In the second-moment tight-binding model, an atom's bonding energy goes as $-\sqrt{\rho}$, where $\rho$ sums contributions from its neighbours. The embedded-atom model keeps this structure but replaces the square root by a function $F(\rho)$, to which a pair repulsion is added. Here $F$ is computed for a model fcc metal with round parameters, by requiring that the uniformly stretched crystal follow the Rose energy curve, $-E_c(1+a)e^{-a}$ with $a=\alpha(R/R_0-1)$. $R$ is the nearest-neighbour distance, $R_0$ its equilibrium value, $E_c=0.13$ hartree and $\alpha=4.95$. Each neighbour contributes $f_e\,e^{-\beta(r/R_0-1)}$ to $\rho$, with no cutoff.

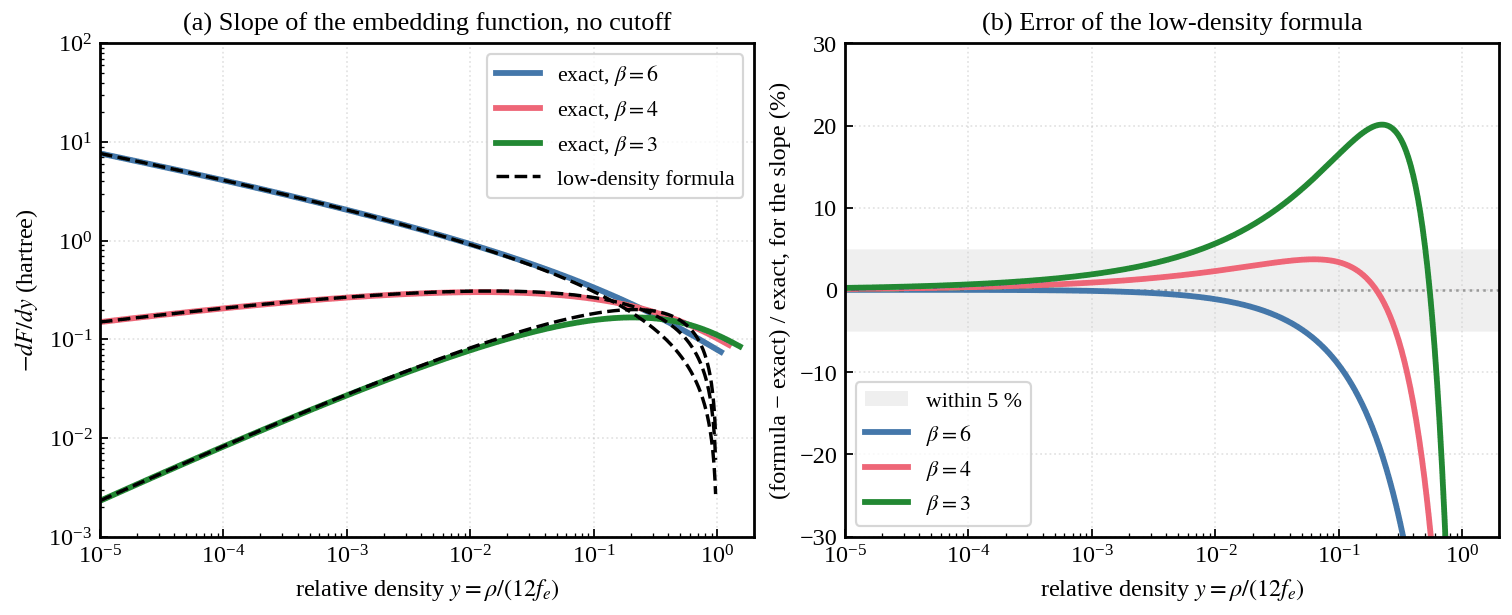

The dashed curves in panel (a) are the counterpart of the square-root law:

$$-\frac{dF}{dy}\simeq -E_c\,\nu^2\,y^{\nu-1}\ln y,\qquad \nu=\frac{\alpha}{\beta}.$$

**What carries over.** The energy is still essentially a power of the density, and the exponent compares two decay rates: that of the crystal's energy and that of the atomic density. If the density decays twice as fast as the energy, $\beta=2\alpha$, then $\nu=1/2$ and the square root returns, multiplied by a logarithmic factor.

**What changes.** The exponent is no longer fixed. For a pure square root, the slope would fall by a factor of 10 between $y=10^{-5}$ and $10^{-3}$. Read the blue curve at these two densities and take the ratio. The formula accounts for it with $\nu=0.825$: the power gives $100^{0.175}=2.24$ and the logarithm $5/3$, together 3.7. About two fifths of the fall, on a logarithmic scale, thus comes from the logarithm, so a power law fitted to this stretch would return the wrong $\nu$.

Even the direction can change. Towards the left edge the blue curve climbs, as the square-root law would, while the other two sink. The dividing line is $\beta=\alpha$: a density that decays more slowly than the energy makes the slope vanish in the dilute limit.

**Where the formula is good enough.** Panel (b) gives the error of the slope. Taking 5 % as the tolerance, follow each curve from the left until it first leaves the grey band. The last column converts that density to a crystal spacing with $R/R_0\simeq1-\ln y/\beta$.

| $\beta$ | use the formula below | crystal stretched beyond |
|---|---|---|
| 3 | $y\approx0.008$ | $2.6\,R_0$ |
| 4 | $y$ just under 0.3 | $1.3\,R_0$ |
| 6 | $y\approx0.05$ | $1.5\,R_0$ |

The widest range belongs to the middle value of $\beta$, and the signs of the errors show why. The formula counts only nearest neighbours and drops the pair repulsion. At low density, leaving out the farther shells makes the predicted slope too large; leaving out the repulsion makes it too small. With $\beta=3$ the distant shells matter most, and the green curve rises far above the band. With $\beta=6$ they fade quickly and the missing repulsion wins. At $\beta=4$ the two errors largely cancel, so its long reach depends on this particular pair function and shouldn't be expected of another. The green curve's later return through the band, near $y=0.5$, is likewise a crossing between errors of opposite sign, not a second range of validity.

A single neighbour at distance $R_0$ makes a useful test. It supplies one twelfth of the nearest-neighbour density, so $y=1/12\approx0.08$. Go up from there in panel (b): only one of the three curves lies within the band. For an atom with one close neighbour, the formula is therefore already a matter of luck with $\beta$, whereas below $y\approx0.008$ it serves all three cases.

These ranges hold for functions without a cutoff. In a potential truncated for simulation, the way in which the energy is brought to zero determines $F$ at the lowest densities, and this formula no longer applies there.